# Thermal position error of a clocked domain-wall shift register

A clock pulse moves a domain wall from one storage site to the next. Thermal agitation spreads the landing point, and the site that captures the wall can be the wrong one. This tutorial derives the wall's diffusivity and the error probability per step:

$$D_w=\frac{\gamma_0\Delta k_BT}{2\alpha\mu_0M_sS},\qquad p=\operatorname{erfc}\!\left(\frac{a}{4\sqrt{D_w\tau}}\right).$$

Here $M_s$ is the saturation magnetization, $S$ the track's cross-section, $\Delta$ the wall-width parameter, $\alpha$ the Gilbert damping, $a$ the site pitch and $\tau$ the pulse length. The convention for the gyromagnetic constant is $\gamma_0=\mu_0 g\mu_B/\hbar>0$, in m/(A s).

## 1. Premises

1. The track is homogeneous during the pulse, so no pinning force acts. The wall is far from other walls and from the track's ends.
2. The wall is a rigid profile with constant $\Delta$ and constant in-plane angle $\varphi$. Its position $q$ is the one moving coordinate. This is the regime of steady viscous flow.
3. The drive is constant during the pulse, and transients at the pulse edges take no time.
4. The thermal force is Gaussian white noise. Its strength is the same with and without the drive.
5. The wall starts at a site centre. After the pulse the site potential is switched on, and the wall relaxes without further noise to the nearest site centre. The potential maxima lie midway between centres.

## 2. Friction from Gilbert damping

The unit magnetization vector $\mathbf m$ obeys

$$\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}
=-\mathbf m\times(\gamma_0\mathbf H-\alpha\dot{\mathbf m}).$$

A cross product is perpendicular to both of its factors. The scalar product with $\gamma_0\mathbf H-\alpha\dot{\mathbf m}$ therefore gives

$$\mathbf H\cdot\dot{\mathbf m}=\frac{\alpha}{\gamma_0}|\dot{\mathbf m}|^2 .$$

Split the field into $\mathbf H=\mathbf H_{\rm int}+\mathbf H_d$. The internal part derives from the wall's energy, and $\mathbf H_d$ represents the drive. Multiply by $\mu_0M_s$ and integrate over the track's volume. The internal part contributes $-dE_{\rm int}/dt$, which is zero because a rigid wall in a homogeneous track keeps its internal energy. What remains is a power balance:

$$\mu_0M_s\int\mathbf H_d\cdot\dot{\mathbf m}\,dV=\frac{\alpha\mu_0M_s}{\gamma_0}\int|\dot{\mathbf m}|^2dV .$$

For a wall moving at velocity $v$, $\dot{\mathbf m}=v\,\partial\mathbf m/\partial q$. The left side is then $Fv$, with the driving force

$$F=\mu_0M_s\int\mathbf H_d\cdot\frac{\partial\mathbf m}{\partial q}\,dV .$$

For the right side, take the profile

$$\theta(x)=2\arctan e^{(x-q)/\Delta},\qquad \frac{\partial\theta}{\partial x}=\frac1\Delta\operatorname{sech}\frac{x-q}{\Delta},$$

where $\theta$ is the polar angle of $\mathbf m$. Since $\varphi$ is constant, $|\dot{\mathbf m}|^2=v^2(\partial\theta/\partial x)^2$, and

$$\int|\dot{\mathbf m}|^2dV=\frac{Sv^2}{\Delta^2}\int_{-\infty}^{\infty}\operatorname{sech}^2\frac{x-q}{\Delta}\,dx=\frac{2Sv^2}{\Delta}.$$

The balance becomes $Fv=\zeta v^2$. Dividing by $v$ gives the friction law

$$F=\zeta v,\qquad \zeta=\frac{2\alpha\mu_0M_sS}{\gamma_0\Delta}.$$

As an example of the force, let the drive be equivalent to a field $H$ along the $+z$ axis. The profile has $m_z=\cos\theta=-\tanh[(x-q)/\Delta]$, so that $\int(\partial m_z/\partial q)\,dx=2$ and $F=2\mu_0M_sSH$. The velocity is then $v=\gamma_0\Delta H/\alpha$.

## 3. Diffusivity from thermal equilibrium

With a thermal force $\xi(t)$ the equation of motion is

$$\zeta\dot q=F+\xi(t),\qquad \langle\xi\rangle=0,\qquad \langle\xi(t)\xi(t')\rangle=2B\,\delta(t-t').$$

The constant $B$ follows from a thought experiment without drive. Hold the wall in a harmonic potential $\kappa q^2/2$, so that $\zeta\dot q=-\kappa q+\xi$. The stationary solution is

$$q(t)=\frac1\zeta\int_{-\infty}^{t}e^{-\kappa(t-s)/\zeta}\,\xi(s)\,ds .$$

Squaring, averaging and using the delta function leaves one integral over $u=t-s$:

$$\langle q^2\rangle=\frac{2B}{\zeta^2}\int_0^\infty e^{-2\kappa u/\zeta}\,du=\frac{B}{\zeta\kappa}.$$

The Boltzmann distribution in the same potential has $\langle q^2\rangle=k_BT/\kappa$. Equating the two gives $B=\zeta k_BT$.

Now return to the driven wall. Integration over a pulse gives

$$q(\tau)-q(0)=\frac{F\tau}{\zeta}+\frac1\zeta\int_0^\tau\xi(t)\,dt .$$

The first term is the mean displacement $v\tau$, where $v=F/\zeta$ from here on denotes the mean velocity. The second term is Gaussian, because it is a linear functional of Gaussian noise. Its variance is

$$\sigma^2=\frac{2B\tau}{\zeta^2}=\frac{2k_BT}{\zeta}\tau\equiv2D_w\tau .$$

Hence

$$D_w=\frac{k_BT}{\zeta}=\frac{\gamma_0\Delta k_BT}{2\alpha\mu_0M_sS}.$$

## 4. Error probability of one step

The pulse aims at the next site centre, so $v\tau=a$. Let $y$ be the deviation of the landing point from that centre. Its probability density is

$$g(y)=\frac{1}{\sqrt{4\pi D_w\tau}}\exp\!\left(-\frac{y^2}{4D_w\tau}\right).$$

The wall relaxes to the intended site if $|y|<a/2$ and to another site if $|y|>a/2$. Both tails count, since one is an overshoot and the other an undershoot. With the substitution $z=y/(2\sqrt{D_w\tau})$,

$$p=2\int_{a/2}^{\infty}g(y)\,dy=\frac{2}{\sqrt\pi}\int_{a/(4\sqrt{D_w\tau})}^{\infty}e^{-z^2}dz=\operatorname{erfc}\!\left(\frac{a}{4\sqrt{D_w\tau}}\right).$$

**Many steps.** Relaxation returns the wall to a site centre, so each step starts from the same condition. White Gaussian noise in separate pulses is independent. The probability of at least one wrong step among $N$ is therefore

$$P_N=1-(1-p)^N .$$

## 5. Design forms

Insert $\tau=a/v$, and then $v/D_w=F/(k_BT)$:

$$p=\operatorname{erfc}\!\left(\frac14\sqrt{\frac{av}{D_w}}\right)=\operatorname{erfc}\!\left(\frac14\sqrt{\frac{Fa}{k_BT}}\right).$$

The second form contains the work $Fa$ that the drive does over one pitch. At fixed force, pitch and temperature the damping cancels: a larger $\alpha$ reduces the diffusivity but lengthens the pulse by the same factor. At fixed velocity a larger $\alpha$ lowers $p$, and the force $F=\zeta v$ rises in proportion to $\alpha$.

For a target error $p_t$, let $z_t$ solve $\operatorname{erfc}(z_t)=p_t$. The pitch required at velocity $v$ is

$$a_t=\frac{16z_t^2D_w}{v}.$$

**Aim error.** Suppose the mean landing point lies a distance $b>0$ beyond the intended centre, at unchanged $\tau$ and $D_w$. The two tails are then unequal:

$$p(b)=\frac12\operatorname{erfc}\!\left(\frac{a/2-b}{2\sqrt{D_w\tau}}\right)+\frac12\operatorname{erfc}\!\left(\frac{a/2+b}{2\sqrt{D_w\tau}}\right).$$

Its derivative is $dp/db=g(a/2-b)-g(a/2+b)$. This is positive, because $|a/2-b|<a/2+b$ and $g$ falls with distance from zero. By symmetry the same increase follows for an offset in the other direction, so aiming at the centre minimizes the error.

## 6. Numerical illustration: a model Co/Ni racetrack

The track is 100 nm wide and operates at 300 K. The other track and drive parameters are assumed, so the results belong to this model track.

| Quantity | Value | Status |
|---|---:|---|
| Magnetic thickness | 3 nm | assumed |
| Saturation magnetization $M_s$ | 7 × 10⁵ A/m | assumed |
| Wall-width parameter $\Delta$ | 6 nm | assumed |
| Damping $\alpha$ | 0.1 | assumed |
| $g$ factor | 2 | assumed |
| Site pitch $a$ | 100 nm | assumed |
| Mean velocity $v$ | 100 m/s | assumed |

**Step 1: diffusivity.** The cross-section is $S=$ 300 nm². The formula of section 3 gives $D_w=$ 104 nm²/ns.

**Step 2: spread.** The pulse length is $\tau=a/v=$ 1 ns. The standard deviation of the landing point is $\sigma=\sqrt{2D_w\tau}=$ 14.4 nm, against a capture distance $a/2=$ 50 nm.

**Step 3: error.** The probability of a wrong step is $p=$ 5.29 × 10⁻⁴. For 100 steps, the probability of at least one wrong step is $P_N=$ 0.0515.

**Step 4: drive.** The work per pitch is $Fa=$ 96.1 $k_BT$. The equivalent field is $H=F/(2\mu_0M_sS)=$ 7540 A/m.

**Step 5: aim error.** An assumed offset $b=$ 10 nm, at the same pulse length, raises the step error to 0.00280, which is 5.29 times the centred value.

**Step 6: pitch for a target.** A target of $p_t=$ 10⁻¹² requires $z_t=$ 5.04. At the same mean velocity the pitch must be $a_t=$ 423 nm, and the pulse length becomes $a_t/v=$ 4.23 ns.

Step 6 is illustrated by the plot of the step error $p$ against the site pitch $a$, with the mean velocity fixed at 100 m/s, the diffusivity at 104 nm²/ns and the pulse length following as $\tau=a/v$. On the logarithmic scale the error falls almost along a straight line, from 5.29 × 10⁻⁴ at a pitch of 100 nm to the target $p_t$ at $a_t=$ 423 nm.

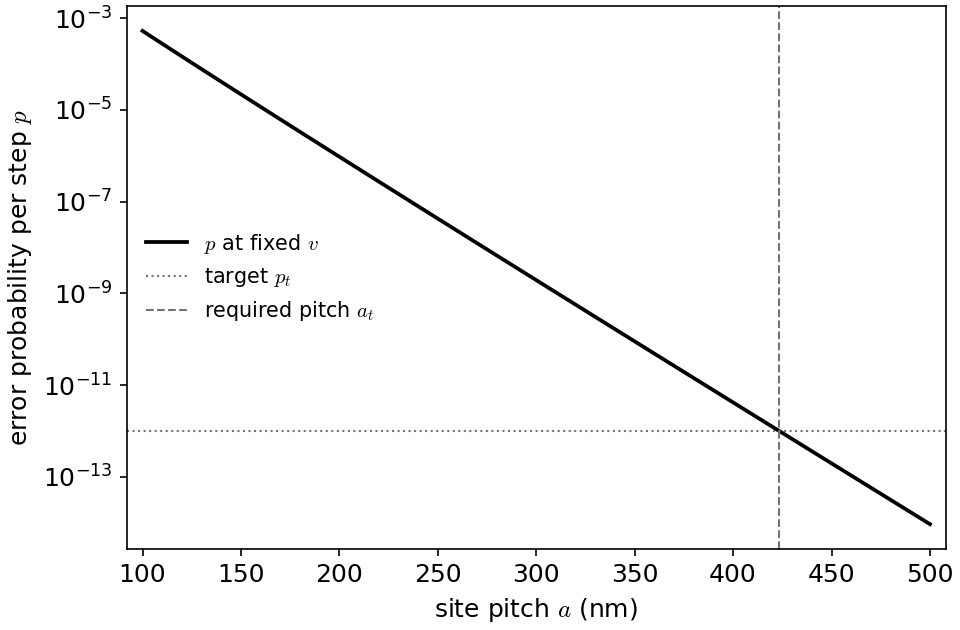

